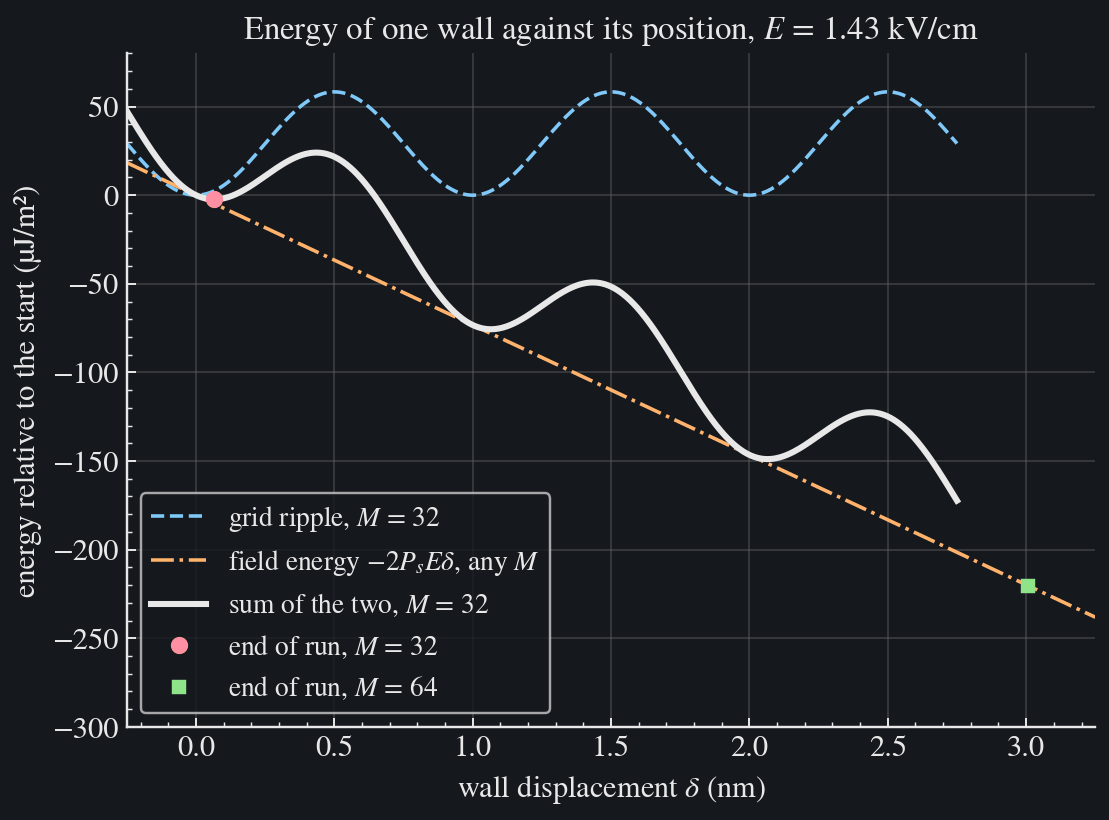

**Prediction: double the field to 2.87 kV/cm, keep everything else, and the coarse-grid wall will still be stuck, while the fine-grid wall will travel twice as far.**

The curves belong to a simulated ferroelectric in which a domain wall separates regions of opposite polarization, $\pm P_s$. The polarization is stored as a sum of waves in a 32 nm box, and the same set of waves is kept in both runs. The setting $M$ is the number of points on which the program multiplies out the nonlinear terms of the force. Changing it gives the wall no finer waves to be built from; it changes how accurately their products are evaluated.

With $M=32$, the program in effect replaces the integral of the local energy by a sum over points 1 nm apart. Slide the wall a little and the points sample different parts of its profile, so the sum changes. Slide it by a full spacing and the sum returns to its old value. This is the blue dashed curve. The field energy is linear in the polarization and needs no products, which is why one orange line serves for any $M$.

**Will the wells survive?**

A wall can rest only where the ripple's uphill slope balances the downhill slope of the field energy. Both slopes can be taken from the drawing.

The orange line reaches about $-220$ µJ/m² at 3.0 nm, so it falls by 73 µJ/m² per nm. The blue curve is a sinusoid with a height of about 58 µJ/m² and a period of 1.0 nm. It is steepest halfway up, at $\delta=0.25$ nm, where its slope is

$$
\frac{\pi\times 58}{1.0}\approx 182\ \text{µJ/m² per nm}.
$$

Doubling the field doubles the orange slope to 146 µJ/m² per nm. That is still less than 182, so the white curve must keep its wells.

**Where will the pink circle go?**

The balance condition is now

$$
\sin(2\pi\delta)=\frac{146}{182}\approx 0.80 .
$$

Its first two solutions are $\delta\approx0.15$ nm, the bottom of the well, and $\delta\approx0.35$ nm, the top of the barrier. The pink circle should therefore shift to 0.15 nm and stop. Adding the two energies at these positions puts the well at about $-10$ µJ/m² and the summit at about $-5$ µJ/m². The first white summit, now clearly above the zero line, will have sunk below it.

The remaining barrier is only about 5 µJ/m². Compare it with the present one: read the climb from the pink circle to the first white summit. Twice the field removes far more than half of that climb. The tilt lowers the summit relative to the well, and it also draws the two closer together along the axis, so less of the ripple is left to climb.

The wall's progress will show nothing of this large change. The simulation contains no thermal noise, so a wall in a shallow well is held as surely as one in a deep well. A longer run would not free it either.

**Where will the green square go?**

With $M=64$ the ripple is about a hundred million times smaller, and the wall simply slides down the orange line. Its speed is proportional to the field. In the same running time it should cover 6.0 nm instead of 3.0 nm, on a line twice as steep. The square therefore lands four times as deep, near $-880$ µJ/m², and both axes must be extended to show it.

The two runs will then disagree more than before: 6.0 nm against 0.15 nm. A stronger field does not gradually repair the coarse calculation. Up to a threshold, it increases the error in the distance travelled.

**Where does the sticking end?**

The wells vanish when the orange slope equals the steepest blue slope, at $182/73\approx2.5$ times the field drawn, or about 3.6 kV/cm. There each well and its neighbouring summit merge into a level shoulder on the white curve, at $\delta=0.25$ nm and again every 1 nm. A run at five times the drawn field fits this picture: with $M=32$ the wall does move, though it covers only 2.4 nm in the time a free wall would need for 3.0 nm.

The prediction treats the wall as a rigid profile. A real solution can change its shape slightly as it is pushed, which could move the threshold. The doubled field lies 20% below the estimate, so a run there would also test how good the rigid picture is.

**What would this look like to someone who ran only $M=32$?**

It would look like physics: a wall that ignores weak fields and starts to move above a definite one, as walls held by defects or by the atomic lattice do. This model contains neither. The period of the blue curve gives the cause away, because it equals the box length divided by $M$. A threshold that belongs to the material stays when the products are evaluated on more points; this one disappears.